\section*{Problem: how fast do two quanta hop between neighbouring CO stretches?}

\textbf{Lecturer:} Two equivalent CO molecules occupy neighbouring sites on Ru(001). We model their stretches as an isolated pair, without coupling to the metal or to other molecules. All spectroscopic parameters are wavenumbers, so an energy is $hc$ times the stated quantity. The Hamiltonian is
\begin{equation}
\frac{H}{hc}=\sum_{i=1}^{2}\left[\omega\left(v_i+\tfrac12\right)+x\left(v_i+\tfrac12\right)^2\right]+\lambda\left(a_1^\dagger a_2+a_2^\dagger a_1\right),\qquad x<0,
\end{equation}
where $v_i$ is the number of quanta on molecule $i$ and the ladder operators have harmonic matrix elements. The model parameters are assumed: $|x|=14\ \mathrm{cm^{-1}}$ and $\lambda=2\ \mathrm{cm^{-1}}$. Write $|v_1,v_2\rangle$ for the uncoupled states and
\begin{equation}
|n0\pm\rangle=\frac{|n,0\rangle\pm|0,n\rangle}{\sqrt2}.
\end{equation}

\begin{enumerate}
\item Derive the splitting $\Delta_n$ of $|n0+\rangle$ and $|n0-\rangle$ to leading order in $|\lambda|/|x|$ at fixed $n$.
\item Evaluate $\Delta_2$ and the time $t_2$ in which two quanta move from one CO to the other.
\item Check $\Delta_2$ by diagonalising the two-quantum block, and find $t_3$.
\end{enumerate}

\textbf{Student:} You never gave $\omega$.

\textbf{Lecturer:} It cancels. The coupling conserves $n=v_1+v_2$, so $\omega$ adds the same amount to every state of a block.

\section*{Solution}

\textbf{Student:} Then the answer is immediate. Two degenerate states coupled by $\lambda$ split by $2|\lambda|$, which is $4\ \mathrm{cm^{-1}}$.

\textbf{Lecturer:} That is the result for $n=1$. For $n=2$ the coupling moves one quantum at a time, so $\langle 0,2|H|2,0\rangle=0$. The path runs through $|1,1\rangle$. Label the states of a block by $|k\rangle=|n-k,k\rangle$, with uncoupled wavenumbers $E_k$. Then
\begin{equation}
E_0-E_k=x\left[n^2-(n-k)^2-k^2\right]=-2|x|\,k(n-k).
\end{equation}
For $n=2$, $|1,1\rangle$ lies $2|x|=28\ \mathrm{cm^{-1}}$ above $|2,0\rangle$. This is the sense in which the two quanta are bound on one molecule.

\textbf{Student:} Fine, but for general $n$ there are many routes, including ones that go back and forth. Why may you multiply just one chain of couplings?

\textbf{Lecturer:} Eliminate the intermediate states and see. The coupling between $|k\rangle$ and $|k+1\rangle$ is
\begin{equation}
b_k=\lambda\sqrt{(n-k)(k+1)}.
\end{equation}
For $n\ge2$, let $Q$ be the block of $H/hc$ on $k=1,\dots,n-1$, and let $G(E)=(E-Q)^{-1}$. Solving the eigenvalue equations for the inner amplitudes and inserting them in the two outer equations leaves a $2\times2$ problem. Reflection $k\to n-k$ makes its diagonal elements equal, so
\begin{equation}
E_\pm=E_0+S(E_\pm)\pm W(E_\pm),\quad S=b_0^2G_{1,1},\quad W=b_0b_{n-1}G_{1,n-1}.
\end{equation}
Since $E-Q$ is tridiagonal, the minor that gives the corner element of its inverse is triangular. Its determinant is a product of off-diagonal elements, and the signs cancel:
\begin{equation}
W(E)=\frac{b_0b_1\cdots b_{n-1}}{\det(E-Q)}.
\end{equation}
The back-and-forth routes sit in the determinant.

\textbf{Student:} So they are still there. And $S$ depends on $E$ too, which could add to the splitting.

\textbf{Lecturer:} Both effects are of higher order. The couplings enter the determinant in squares, and $E_\pm-E_0$ is of order $\lambda^2/|x|$. Replacing the determinant by $\prod_k(E_0-E_k)$ therefore makes a relative change of order $\lambda^2/x^2$. Likewise, $S(E_+)-S(E_-)$ equals $E_+-E_-$ times a factor of order $\lambda^2/x^2$. To leading order, $E_+-E_-=2W$, with
\begin{equation}
\prod_{k=0}^{n-1}b_k=\lambda^n n!,\qquad
\prod_{k=1}^{n-1}(E_0-E_k)=(-2|x|)^{n-1}\left[(n-1)!\right]^2.
\end{equation}
Hence
\begin{equation}
\Delta_n=|E_+-E_-|=\frac{2n|\lambda|^n}{(n-1)!\,(2|x|)^{n-1}}.
\end{equation}
At $n=1$ this returns your $2|\lambda|$.

\textbf{Student:} Now the numbers. For $n=2$ the formula reduces to $2\lambda^2/|x|$:
\begin{equation}
\Delta_2=\frac{2\,(2\ \mathrm{cm^{-1}})^2}{14\ \mathrm{cm^{-1}}}=0.571\ \mathrm{cm^{-1}}.
\end{equation}
The transfer time is the beat period, $1/(c\Delta_2)$.

\textbf{Lecturer:} After a full period the quanta are back where they started. To leading order, $|n,0\rangle$ is an equal superposition of the two eigenstates, so the probability of finding $|0,n\rangle$ is
\begin{equation}
P(t)=\sin^2(\pi c\Delta_n t).
\end{equation}
It first reaches 1 after half a period. In terms of the energy splitting $hc\Delta_n$,
\begin{equation}
t_n=\frac{h}{2hc\Delta_n}=\frac{1}{2c\Delta_n}.
\end{equation}
With $c=0.02998\ \mathrm{cm\,ps^{-1}}$,
\begin{equation}
t_2=\frac{1}{2\,(0.02998\ \mathrm{cm\,ps^{-1}})(0.571\ \mathrm{cm^{-1}})}=29.2\ \mathrm{ps}.
\end{equation}

\textbf{Student:} I want a check that does not use perturbation theory.

\textbf{Lecturer:} Measure wavenumbers from $E_0$. The state $|20-\rangle$ has no coupling to $|1,1\rangle$, because its two contributions cancel, so it stays at zero. The state $|20+\rangle$ couples to $|1,1\rangle$ with strength $2\lambda$. That leaves the matrix
\begin{equation}
\begin{pmatrix}0&2\lambda\\2\lambda&2|x|\end{pmatrix},
\end{equation}
whose lower eigenvalue is $|x|-\sqrt{x^2+4\lambda^2}$. The splitting from diagonalisation is
\begin{equation}
\Delta_2^{\mathrm{diag}}=\sqrt{x^2+4\lambda^2}-|x|=0.560\ \mathrm{cm^{-1}}.
\end{equation}
The perturbative value is larger by $2.0\,\%$. Expanding the root for small $\lambda$ returns $2\lambda^2/|x|$.

\textbf{Student:} That checks the splitting. Does the energy really arrive at $t_2$?

\textbf{Lecturer:} Propagate $|2,0\rangle$ with all three states of the block for the time $t_2$. The probability of $|0,2\rangle$ is then $96.1\,\%$.

\textbf{Student:} And a third quantum? I would expect more energy to move faster.

\textbf{Lecturer:} Form the ratio of successive times:
\begin{equation}
\frac{t_{n+1}}{t_n}=\frac{n^2}{n+1}\,\frac{2|x|}{|\lambda|}.
\end{equation}
For $n=2$ it is $18.7$, so
\begin{equation}
t_3=18.7\times 29.2\ \mathrm{ps}=545\ \mathrm{ps}.
\end{equation}
The third quantum slows the transfer: it adds one more weak step and larger energy denominators. At fixed $|\lambda|/|x|$ the general form is
\begin{equation}
t_n=\frac{1}{4c|\lambda|}\,\frac{(n-1)!}{n}\left(\frac{2|x|}{|\lambda|}\right)^{n-1},
\end{equation}
which contains factorial growth multiplied by a geometric factor.

The transfer time $t_n$ from this leading-order formula is plotted against $|\lambda|$ for $n=1$, 2 and 3, with $|x|$ fixed at $14\ \mathrm{cm^{-1}}$; the vertical line marks our pair, $\lambda=2\ \mathrm{cm^{-1}}$. Each added quantum lengthens the transfer throughout the range shown and makes the line steeper, so the gaps between the lines widen as the coupling weakens.

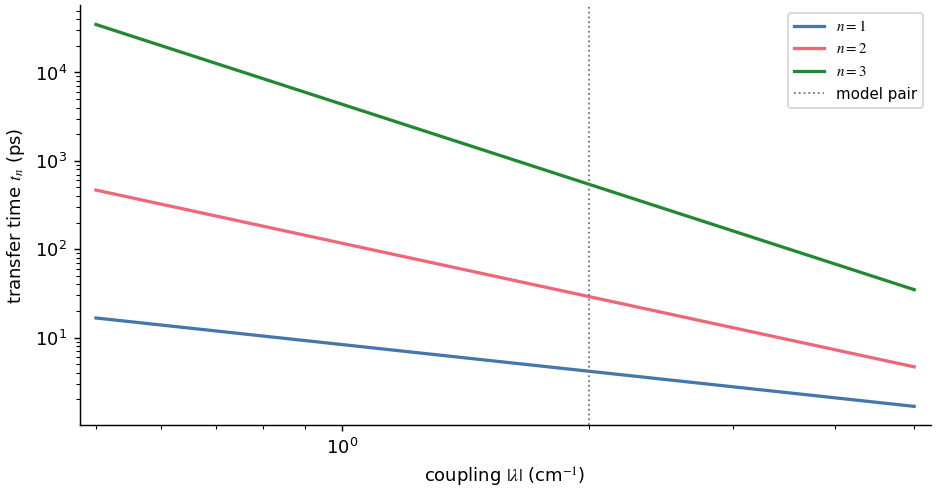

\textbf{Student:} So the answers for this model pair are $\Delta_2=0.571\ \mathrm{cm^{-1}}$, $t_2=29.2\ \mathrm{ps}$ and $t_3=545\ \mathrm{ps}$.